# Unequal curvatures of a cubic (110) wafer under an equibiaxial film force

## Statement

A free wafer of thickness $h$, cut from a cubic crystal with its faces parallel to (110), carries a thin film on one face. The film transmits a force $F$ per unit length of any cut through it, the same at every point and for every direction of the cut. Take $x$ along $[001]$ and $y$ along $[1\bar10]$. Under the premises P1–P5 below, the mid-plane of the wafer deflects into the surface

$$w(x,y)=\tfrac12\left(\kappa_1x^2+\kappa_2y^2\right), \tag{1}$$

with the principal curvatures

$$\kappa_1\equiv\kappa_{[001]}=\frac{6F}{h^2}\,(s_{11}+s_{12}),\qquad \kappa_2\equiv\kappa_{[1\bar10]}=\frac{6F}{h^2}\,\frac{2s_{11}+6s_{12}+s_{44}}{4}. \tag{2}$$

Here $s_{11}$, $s_{12}$ and $s_{44}$ are the compliances of the crystal in its cube axes. For $F\neq0$ the ratio of the curvatures is independent of the film force and of the wafer thickness:

$$\rho\equiv\frac{\kappa_{[1\bar10]}}{\kappa_{[001]}}=\frac{2s_{11}+6s_{12}+s_{44}}{4(s_{11}+s_{12})}. \tag{3}$$

The bending is spherical, $\rho=1$, if and only if $s_{44}=2(s_{11}-s_{12})$, which is the condition for the crystal to be elastically isotropic. In terms of the stiffnesses $c_{11}$, $c_{12}$, $c_{44}$ and the Zener anisotropy ratio $A$,

$$\rho=1-\frac{c_{11}+2c_{12}}{2c_{11}}\left(1-\frac1A\right),\qquad A=\frac{2c_{44}}{c_{11}-c_{12}}. \tag{4}$$

Thus $\rho<1$ for $A>1$ and $\rho>1$ for $A<1$.

## Premises and conventions

**P1. Geometry.** The wafer is a circular disc of radius $r$ and uniform thickness $h\ll r$, flat when unstressed. The coordinate $z$ runs along the normal $[110]$. The origin lies at the centre of the mid-plane, and the film lies on the face $z=h/2$.

**P2. Linear elasticity.** The wafer is a homogeneous cubic crystal that obeys Hooke's law and has a positive definite strain energy. Strain and displacement are related by $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, and equilibrium is written for the undeformed shape.

**P3. Thin film.** The film, of thickness $t\ll h$ and stress $\sigma_f$, is bonded to the wafer. It is treated as a membrane in the plane $z=h/2$ with the force tensor $F\delta_{\alpha\beta}$, where $F=\sigma_ft$. This force is prescribed and does not change when the wafer deforms.

**P4. No external load.** No body force, support force or pressure acts on the coated wafer.

**P5. Interior solution.** Stress and strain depend on $z$ alone. At the rim, the condition of zero traction is imposed on the resultant force and moment per unit length, in the sense of Saint-Venant. The results describe the wafer away from its rim.

Latin indices run over three directions and Greek indices over the in-plane directions $x$ and $y$. Tensile stress is positive, so $F>0$ denotes a film in tension. The deflection is $w(x,y)=u_z(x,y,0)$, and the curvature tensor is $\kappa_{\alpha\beta}=\partial_\alpha\partial_\beta w$. A positive curvature makes the coated face concave. Bending is called spherical when $\kappa_{\alpha\beta}$ is a multiple of $\delta_{\alpha\beta}$.

The cube axes $[100]$, $[010]$ and $[001]$ are labelled $X$, $Y$ and $Z$. The compliances follow the Voigt convention, in which $s_{44}$ relates the engineering shear strain to the shear stress:

$$\varepsilon_{XX}=s_{11}\sigma_{XX}+s_{12}(\sigma_{YY}+\sigma_{ZZ}),\qquad 2\varepsilon_{XY}=s_{44}\sigma_{XY}. \tag{5}$$

The other four relations follow by cyclic exchange of $X$, $Y$ and $Z$.

## Derivation

### Step 1. The elastic constants and their signs

Three kinds of stress are mapped by (5) onto a multiple of themselves. A hydrostatic stress is multiplied by $s_{11}+2s_{12}$, a traceless diagonal stress by $s_{11}-s_{12}$, and a stress with zero diagonal by $s_{44}/2$. The stiffness law is the inverse of (5), so

$$s_{11}+2s_{12}=\frac1{c_{11}+2c_{12}},\qquad s_{11}-s_{12}=\frac1{c_{11}-c_{12}},\qquad s_{44}=\frac1{c_{44}}. \tag{6}$$

By P2 all three quantities are positive. With $D=(c_{11}-c_{12})(c_{11}+2c_{12})$, the first two relations give

$$s_{11}=\frac{c_{11}+c_{12}}{D},\qquad s_{12}=-\frac{c_{12}}{D}. \tag{7}$$

The sum that appears in the denominator of (3) is a combination of positive terms:

$$s_{11}+s_{12}=\tfrac23(s_{11}+2s_{12})+\tfrac13(s_{11}-s_{12})=\frac{c_{11}}{D}>0. \tag{8}$$

Now define the anisotropy of the compliance,

$$s_0=s_{11}-s_{12}-\tfrac12s_{44}. \tag{9}$$

With it, the six relations (5) combine into one:

$$\boldsymbol\varepsilon=s_{12}\,(\operatorname{tr}\boldsymbol\sigma)\,\mathbf I+\tfrac12s_{44}\,\boldsymbol\sigma+s_0\operatorname{diag}(\sigma_{XX},\sigma_{YY},\sigma_{ZZ}). \tag{10}$$

The first two terms keep their form under any rotation of the axes. The third is tied to the cube axes. The crystal is therefore elastically isotropic if and only if $s_0=0$.

### Step 2. Hooke's law in the wafer axes

The unit vectors of the wafer axes have the following components in the cube axes:

$$\mathbf e_x=(0,0,1),\qquad \mathbf e_y=\tfrac1{\sqrt2}(1,-1,0),\qquad \mathbf e_z=\tfrac1{\sqrt2}(1,1,0).$$

They are orthonormal and right-handed, since $\mathbf e_x\times\mathbf e_y=\mathbf e_z$. Consider a plane stress, which Step 3 will show to be the state of the wafer:

$$\boldsymbol\sigma=\sigma_{xx}\,\mathbf e_x\mathbf e_x+\sigma_{yy}\,\mathbf e_y\mathbf e_y+\sigma_{xy}\,(\mathbf e_x\mathbf e_y+\mathbf e_y\mathbf e_x).$$

Inserting the unit vectors gives its components in the cube axes:

$$\sigma_{ZZ}=\sigma_{xx},\qquad \sigma_{XX}=\sigma_{YY}=-\sigma_{XY}=\tfrac12\sigma_{yy},\qquad \sigma_{XZ}=-\sigma_{YZ}=\frac{\sigma_{xy}}{\sqrt2}.$$

A normal stress along $[1\bar10]$ thus contains a shear stress in the cube axes, and this brings $s_{44}$ into the result. Equation (5) gives

$$\varepsilon_{ZZ}=s_{11}\sigma_{xx}+s_{12}\sigma_{yy},\qquad \varepsilon_{XX}=\varepsilon_{YY}=s_{12}\sigma_{xx}+\tfrac12(s_{11}+s_{12})\sigma_{yy},$$

$$\varepsilon_{XY}=-\tfrac14s_{44}\sigma_{yy},\qquad \varepsilon_{XZ}=-\varepsilon_{YZ}=\frac{s_{44}\sigma_{xy}}{2\sqrt2}.$$

The strains in the wafer axes are the projections $\varepsilon_{ij}=\mathbf e_i\cdot\boldsymbol\varepsilon\cdot\mathbf e_j$:

$$\begin{aligned}
\varepsilon_{xx}&=\varepsilon_{ZZ}=s_{11}\sigma_{xx}+s_{12}\sigma_{yy},\\
\varepsilon_{yy}&=\tfrac12(\varepsilon_{XX}+\varepsilon_{YY})-\varepsilon_{XY}=s_{12}\sigma_{xx}+\tfrac14(2s_{11}+2s_{12}+s_{44})\sigma_{yy},\\
\varepsilon_{zz}&=\tfrac12(\varepsilon_{XX}+\varepsilon_{YY})+\varepsilon_{XY}=s_{12}\sigma_{xx}+\tfrac14(2s_{11}+2s_{12}-s_{44})\sigma_{yy},\\
\varepsilon_{xy}&=\tfrac1{\sqrt2}(\varepsilon_{XZ}-\varepsilon_{YZ})=\tfrac12s_{44}\sigma_{xy}.
\end{aligned} \tag{11}$$

The two remaining components vanish: $\varepsilon_{xz}=(\varepsilon_{XZ}+\varepsilon_{YZ})/\sqrt2=0$ and $\varepsilon_{yz}=(\varepsilon_{XX}-\varepsilon_{YY})/2=0$. In these axes, normal stresses produce no shear strain. The in-plane normal strains follow from the in-plane normal stresses through the matrix

$$\mathsf S=\begin{pmatrix}s_{11}&s_{12}\\ s_{12}&\tfrac14(2s_{11}+2s_{12}+s_{44})\end{pmatrix}. \tag{12}$$

The strain energy is positive for every nonzero stress, and hence for every nonzero plane stress. It follows that $\mathsf S$ is positive definite and that the relation between in-plane stress and in-plane strain can be inverted.

### Step 3. The stress is plane and linear in depth

By P4 the equilibrium equations are $\partial_j\sigma_{ij}=0$. By P5 the derivatives along $x$ and $y$ vanish, which leaves $\partial_z\sigma_{iz}=0$. The three components $\sigma_{iz}$ are therefore constant through the thickness. They vanish on the free face $z=-h/2$, so

$$\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0 \tag{13}$$

throughout the interior. This agrees with P3: a uniform membrane force has zero divergence, so the film exerts no traction on the interface in the interior. It loads the wafer through the conditions at the rim.

The strains must derive from a displacement field. The Saint-Venant compatibility equations that contain second derivatives with respect to $z$ are

$$\partial_z^2\varepsilon_{\alpha\beta}+\partial_\alpha\partial_\beta\varepsilon_{zz}=\partial_z\left(\partial_\alpha\varepsilon_{\beta z}+\partial_\beta\varepsilon_{\alpha z}\right).$$

For strains that depend on $z$ alone they reduce to $\partial_z^2\varepsilon_{\alpha\beta}=0$. The other three compatibility equations hold identically, because each of their terms contains an in-plane derivative. The in-plane strains are thus linear functions of $z$. By the invertibility found in Step 2, so are the in-plane stresses:

$$\sigma_{\alpha\beta}(z)=p_{\alpha\beta}+q_{\alpha\beta}\,z, \tag{14}$$

with constant symmetric tensors $p_{\alpha\beta}$ and $q_{\alpha\beta}$.

### Step 4. Balance of force and moment

The force per unit length carried by wafer and film together, and its moment about the mid-plane, are

$$N_{\alpha\beta}=\int_{-h/2}^{h/2}\sigma_{\alpha\beta}\,dz+F\delta_{\alpha\beta}=h\,p_{\alpha\beta}+F\delta_{\alpha\beta},$$

$$M_{\alpha\beta}=\int_{-h/2}^{h/2}z\,\sigma_{\alpha\beta}\,dz+\frac h2F\delta_{\alpha\beta}=\frac{h^3}{12}\,q_{\alpha\beta}+\frac h2F\delta_{\alpha\beta}.$$

Both tensors are independent of position. At a point of the rim with outward normal $l_\beta$, P4 and P5 require $N_{\alpha\beta}l_\beta=0$ and $M_{\alpha\beta}l_\beta=0$. The normal takes every in-plane direction along the rim, so both tensors vanish. Hence

$$p_{\alpha\beta}=-\frac Fh\,\delta_{\alpha\beta},\qquad q_{\alpha\beta}=-\frac{6F}{h^2}\,\delta_{\alpha\beta},$$

and the stress in the wafer is

$$\sigma_{\alpha\beta}=\sigma_s(z)\,\delta_{\alpha\beta},\qquad \sigma_s(z)=-\frac Fh\left(1+\frac{6z}{h}\right). \tag{15}$$

The stress is equibiaxial at every depth and contains no elastic constant. It equals $-4F/h$ under the film and $+2F/h$ at the back face, and it passes through zero at $z=-h/6$. Any inequality of the curvatures must therefore come from the strain with which the crystal answers an equibiaxial stress.

### Step 5. Strains, displacements and curvatures

Put $\sigma_{xx}=\sigma_{yy}=\sigma_s$ and $\sigma_{xy}=0$ in (11). All shear strains vanish, and the normal strains are

$$\varepsilon_{xx}=a_1\sigma_s(z),\qquad \varepsilon_{yy}=a_2\sigma_s(z),\qquad \varepsilon_{zz}=a_3\sigma_s(z), \tag{16}$$

where

$$a_1=s_{11}+s_{12},\qquad a_2=\frac{2s_{11}+6s_{12}+s_{44}}4,\qquad a_3=\frac{2s_{11}+6s_{12}-s_{44}}4. \tag{17}$$

The biaxial compliances $a_1$ and $a_2$ are the row sums of $\mathsf S$.

The definition of strain in P2 gives the identity

$$\partial_\alpha\partial_\beta u_z=\partial_\alpha\varepsilon_{\beta z}+\partial_\beta\varepsilon_{\alpha z}-\partial_z\varepsilon_{\alpha\beta},$$

as is seen by writing each strain on the right in terms of displacements. The first two terms on the right vanish by P5, so

$$\kappa_{\alpha\beta}=-\partial_z\varepsilon_{\alpha\beta}. \tag{18}$$

Since $d\sigma_s/dz=-6F/h^2$, equations (16) and (18) give

$$\kappa_{xx}=\frac{6F}{h^2}\,a_1,\qquad \kappa_{yy}=\frac{6F}{h^2}\,a_2,\qquad \kappa_{xy}=0. \tag{19}$$

The twist $\kappa_{xy}$ is zero, so $[001]$ and $[1\bar10]$ are principal directions of curvature. With (17), this proves (2).

The displacement field that belongs to (16) is

$$\begin{aligned}
u_x&=a_1\sigma_s(z)\,x,\qquad u_y=a_2\sigma_s(z)\,y,\\
u_z&=\frac{3F}{h^2}\left(a_1x^2+a_2y^2\right)-\frac{a_3F}{h}\left(z+\frac{3z^2}{h}\right).
\end{aligned} \tag{20}$$

Differentiation returns the three normal strains. The shear strain $\varepsilon_{xz}$ vanishes because $\partial_zu_x=-6Fa_1x/h^2$ cancels $\partial_xu_z=6Fa_1x/h^2$. The same cancellation holds for $\varepsilon_{yz}$, and both terms of $\varepsilon_{xy}$ are zero. A strain field fixes the displacement up to a rigid motion, which is chosen here so that the origin neither moves nor rotates. Setting $z=0$ in $u_z$ proves (1).

### Step 6. The ratio and the condition for spherical bending

By (8), $a_1>0$, so $\kappa_1$ is nonzero and has the sign of $F$ whenever $F\neq0$. Dividing the two curvatures in (19) removes the factor $6F/h^2$ and leaves $\rho=a_2/a_1$, which is (3). The difference of the biaxial compliances is

$$a_1-a_2=\frac{2s_{11}-2s_{12}-s_{44}}4=\frac{s_0}2.$$

Therefore

$$\kappa_1-\kappa_2=\frac{3Fs_0}{h^2},\qquad \rho=1-\frac{s_0}{2(s_{11}+s_{12})}. \tag{21}$$

The denominator is finite and positive. Hence $\rho=1$ if and only if $s_0=0$, that is, $s_{44}=2(s_{11}-s_{12})$. By Step 1 this is the condition of elastic isotropy.

In the isotropic case, with Young's modulus $E$ and Poisson's ratio $\nu$, one has $s_{11}=1/E$ and $s_{12}=-\nu/E$. Both curvatures then reduce to Stoney's formula, $\kappa=6F(1-\nu)/(Eh^2)$.

To pass to stiffnesses, note that (6) gives $A=2(s_{11}-s_{12})/s_{44}$, so that

$$s_0=(s_{11}-s_{12})\left(1-\frac1A\right)=\frac{1-1/A}{c_{11}-c_{12}}.$$

Dividing by $2(s_{11}+s_{12})=2c_{11}/D$ and inserting the quotient in (21) proves (4). The coefficient $(c_{11}+2c_{12})/(2c_{11})$ is positive by (6) and (8), so $1-\rho$ has the sign of $A-1$. This completes the proof of the statement.

## Consequences

### Shape of the wafer

Let $\theta$ be the in-plane angle measured from $[001]$ towards $[1\bar10]$. Along the diameter at this angle, the surface (1) has the curvature

$$\kappa(\theta)=\kappa_1\cos^2\theta+\kappa_2\sin^2\theta=\frac{6F}{h^2}\left(s_{11}+s_{12}-\frac{s_0}2\sin^2\theta\right). \tag{22}$$

Continued to the radius $r$, the surface stands at the height $b(\theta)=\kappa(\theta)r^2/2$ above its centre. This rim height goes through two periods in one circuit of the wafer. Its extreme values, $b_1$ along $[001]$ and $b_2$ along $[1\bar10]$, differ by

$$b_1-b_2=\frac{3Fs_0r^2}{2h^2}. \tag{23}$$

For $\rho>0$ the wafer is a bowl whose contours of equal height are ellipses. The axis of each ellipse along $[1\bar10]$ is $\rho^{-1/2}$ times its axis along $[001]$. For $\rho=0$ the wafer is cylindrical, and for $\rho<0$ it is a saddle. Equation (4) can be rearranged as

$$\rho=\frac{(c_{11}+2c_{12})-A\,(2c_{12}-c_{11})}{2Ac_{11}},$$

so the saddle occurs if and only if $A(2c_{12}-c_{11})>c_{11}+2c_{12}$. A crystal with $2c_{12}\le c_{11}$ therefore bends into a bowl for every value of $A$.

### The role of the wafer orientation

Steps 3 and 4 and the identity (18) make no use of the direction of the normal. They hold for a wafer with any unit normal $\mathbf n$, whose stress is then $\boldsymbol\sigma=\sigma_s(z)(\mathbf I-\mathbf n\mathbf n)$. Let $\mathbf m$ be a unit vector in the plane of that wafer. The stress has the trace $2\sigma_s$, its normal component along $\mathbf m$ is $\sigma_s$, and its diagonal components in the cube axes are $\sigma_s(1-n_i^2)$. Equation (10) gives

$$\mathbf m\cdot\boldsymbol\varepsilon\cdot\mathbf m=\sigma_s\Big[2s_{12}+\tfrac12s_{44}+s_0\sum_im_i^2(1-n_i^2)\Big],$$

where the sum runs over the cube axes. With (9), (18) and $\sum_im_i^2=1$, the curvature along $\mathbf m$ is

$$\kappa(\mathbf m)=\frac{6F}{h^2}\Big[s_{11}+s_{12}-s_0\sum_in_i^2m_i^2\Big]. \tag{24}$$

For a (001) wafer the sum is zero for every in-plane direction. For a (111) wafer each $n_i^2$ is $1/3$, and the sum is $1/3$ for every direction. These two orientations bend spherically whatever the value of $s_0$. For the (110) wafer, $\mathbf m=\mathbf e_x\cos\theta+\mathbf e_y\sin\theta$ makes the sum equal to $\tfrac12\sin^2\theta$, which reproduces (22) by a second route. The unequal curvatures thus need both an anisotropic crystal and an orientation for which the sum varies with direction.

### Film force from measured curvature

Equation (22) can be solved for $F$ when the direction of the scan is known and the bracket in (22) does not vanish in that direction. The bracket equals $a_1(\cos^2\theta+\rho\sin^2\theta)$, so for $\rho>0$ it is positive in every direction. If instead the relation for $[001]$ is applied to a curvature measured along $[1\bar10]$, the result is $h^2\kappa_2/(6a_1)=\rho F$ in place of $F$.

Two perpendicular scans remove the need to know the direction. By (22), $\kappa(\theta)+\kappa(\theta+\pi/2)=\kappa_1+\kappa_2$ for every $\theta$. Since $a_1+a_2=(6s_{11}+10s_{12}+s_{44})/4$,

$$F=\frac{2h^2\left[\kappa(\theta)+\kappa(\theta+\pi/2)\right]}{3\,(6s_{11}+10s_{12}+s_{44})}. \tag{25}$$

The denominator cannot vanish, because $a_1+a_2$ is the quadratic form of the positive definite matrix $\mathsf S$ evaluated on the vector $(1,1)$.

## Range of validity

The results hold under P1–P5. Two of these premises can be expressed through small parameters.

### The thin-film premise

Replace the membrane of P3 by an isotropic elastic layer occupying $h/2<z<h/2+t$, with Young's modulus $E_f$ and Poisson's ratio $\nu_f$. Let $\sigma_f$ now denote its equibiaxial stress when the wafer is held unstrained, and keep $F=\sigma_ft$.

The argument of Step 3 applies to each layer. The bond makes the displacement continuous, so the in-plane strain and the curvature are continuous at the interface, and one linear function of $z$ describes the in-plane strain of both layers. The in-plane shear is uncoupled from the normal components and has no source, so it remains zero.

Write the column $(\varepsilon_{xx},\varepsilon_{yy})$ as $\mathbf e_0-z\mathbf k$, where $\mathbf k=(\kappa_1,\kappa_2)$ in accordance with (18). Let $\mathbf 1=(1,1)$ and $\mathbf a=\mathsf S\mathbf 1=(a_1,a_2)$. The stress is $\mathsf S^{-1}(\mathbf e_0-z\mathbf k)$ in the wafer and $\sigma_f\mathbf 1+\mathsf Q(\mathbf e_0-z\mathbf k)$ in the film, with

$$\mathsf Q=\frac{E_f}{1-\nu_f^2}\begin{pmatrix}1&\nu_f\\ \nu_f&1\end{pmatrix}.$$

The middle of the film lies at $z_f=(h+t)/2$. Integration through the film gives its force $\mathbf f$ per unit length, and the balances of force and moment become

$$\begin{aligned}
\mathbf f&=F\mathbf 1+t\,\mathsf Q(\mathbf e_0-z_f\mathbf k),\\
h\,\mathsf S^{-1}\mathbf e_0&=-\mathbf f,\\
\frac{h^3}{12}\,\mathsf S^{-1}\mathbf k&=z_f\mathbf f-\frac{t^3}{12}\,\mathsf Q\mathbf k.
\end{aligned} \tag{26}$$

Expand in $\eta=t/h$ at fixed $F$. At zeroth order, $\mathbf f=F\mathbf 1$, $\mathbf e_0=-F\mathbf a/h$ and $\mathbf k=6F\mathbf a/h^2$, which is (19). The strain at the interface is then $-4F\mathbf a/h$. Inserting it in the first line gives $\mathbf f=F(\mathbf 1-4\eta\,\mathsf Q\mathbf a)$ to first order. The last term of the third line is of order $\eta^3$, so

$$\mathbf k=\frac{6F}{h^2}\left[(1+\eta)\,\mathbf a-4\eta\,\mathsf S\mathsf Q\mathbf a+O(\eta^2)\right]. \tag{27}$$

The factor $1+\eta$ comes from the longer lever arm of the film force and does not alter the ratio at this order. The second term comes from the relaxation of the film stress as the wafer deforms. For $a_2\neq0$ the relative changes of the two curvatures are, to first order,

$$\delta_i=\eta\left[1-\frac{4(\mathsf S\mathsf Q\mathbf a)_i}{a_i}\right],\qquad i=1,2, \tag{28}$$

and the relative change of $\rho$ is $\delta_2-\delta_1$. Premise P3 corresponds to $\eta\ll1$ together with $|\delta_i|\ll1$.

### The premise of linear strain

The linear strain of P2 omits the term $\tfrac12(\partial_xw)^2$ of the finite strain along $x$. On the surface (1) this term is largest at the rim, where it equals $\kappa_1^2r^2/2$. The retained strain under the film has the magnitude $4|F|a_1/h=2|\kappa_1|h/3$. The quotient of the omitted and the retained term is

$$g=\frac{3|\kappa_1|r^2}{4h}=\frac{3|b_1|}{2h}. \tag{29}$$

Along $y$ the same expression holds with $b_2$ in place of $b_1$. The omitted terms are therefore small compared with the retained ones when the rim heights are small compared with the wafer thickness.

## Numerical illustration: silicon nitride on germanium (110)

Take a germanium (110) wafer of thickness $h$ = 0.5 mm and radius $r$ = 50 mm, coated with a silicon nitride film of thickness $t$ = 100 nm. The film is represented by a model isotropic layer with an assumed tensile stress $\sigma_f$ = 400 MPa, an assumed Young's modulus $E_f$ = 250 GPa and an assumed Poisson's ratio $\nu_f$ = 0.25. Its force per unit length is $F$ = 40 N/m.

The stiffnesses of germanium are compiled values (Råsander 2015, temperature not stated): $c_{11}$ = 129 GPa, $c_{12}$ = 48 GPa and $c_{44}$ = 67 GPa. Equations (6), (7) and (9) give

- $s_{11}$ = 0.00971 GPa⁻¹,
- $s_{12}$ = −0.00263 GPa⁻¹,
- $s_{44}$ = 0.0149 GPa⁻¹,
- $s_0$ = 0.00488 GPa⁻¹.

The Zener ratio is $A$ = 1.65. Because $A>1$ and $2c_{12}<c_{11}$, the wafer forms a bowl that is more strongly curved along $[001]$ than along $[1\bar10]$. The film is in tension, so the coated face is concave. By (15), the stress in the germanium is −0.320 MPa under the film and 0.160 MPa at the back face, in every in-plane direction. Equations (17) and (19) give the following values.

| Quantity | Along $[001]$ | Along $[1\bar10]$ |
|---|---|---|
| Biaxial modulus $1/a_i$ (GPa) | 141 | 216 |
| Curvature $\kappa_i$ (m⁻¹) | 0.00680 | 0.00445 |
| Radius of curvature $1/\kappa_i$ (m) | 147 | 225 |
| Rim height $b_i$ (µm) | 8.49 | 5.56 |

The curvature ratio is

$\rho=\kappa_{[1\bar10]}/\kappa_{[001]}$ = 0.655.

The rim height varies by 2.93 µm around the wafer. The contours of equal height are ellipses elongated along $[1\bar10]$, with an axis ratio of 1.24. A curvature measured along $[1\bar10]$ and converted with the modulus for $[001]$ would give a film stress of 262 MPa in place of 400 MPa, which is too low by 34 percent.

The thickness ratio is $\eta$ = 2.0 × 10⁻⁴. By (28), the finite thickness and stiffness of the model film lower $\kappa_1$ by 0.17 percent and $\kappa_2$ by 0.094 percent, and they raise $\rho$ by 0.076 percent. The quotient (29) is $g$ = 0.025. Both smallness conditions are thus met.

The curvatures, rim heights and stresses are proportional to the assumed film stress and are results of the model. The ratio $\rho$ = 0.655 contains no film parameter: under P1–P5 it follows from the three compiled stiffnesses of germanium, for any nonzero equibiaxial film force of either sign.

The curvature of the (110) wafer dips from 0.00680 m⁻¹ along $[001]$ to 0.00445 m⁻¹ along $[1\bar10]$, as the plot of (22) against the in-plane angle $\theta$ shows for germanium with $h$ = 0.5 mm and $F$ = 40 N/m. By (24), germanium (001) and (111) wafers of the same thickness under the same force bend equally in every direction and give horizontal lines. The (001) line touches the maxima of the (110) curve, and the (111) line, at 0.00523 m⁻¹, lies two thirds of the way down to its minimum.

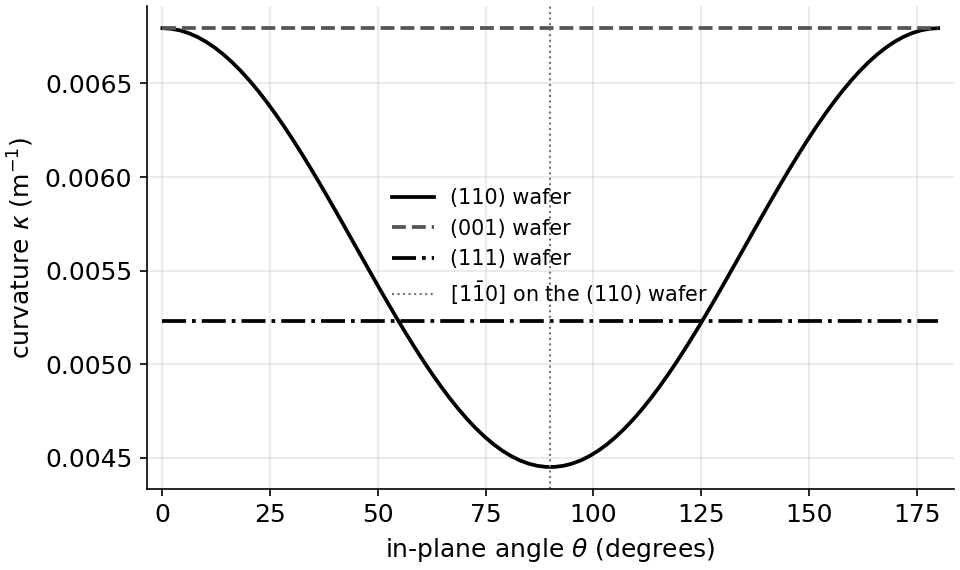

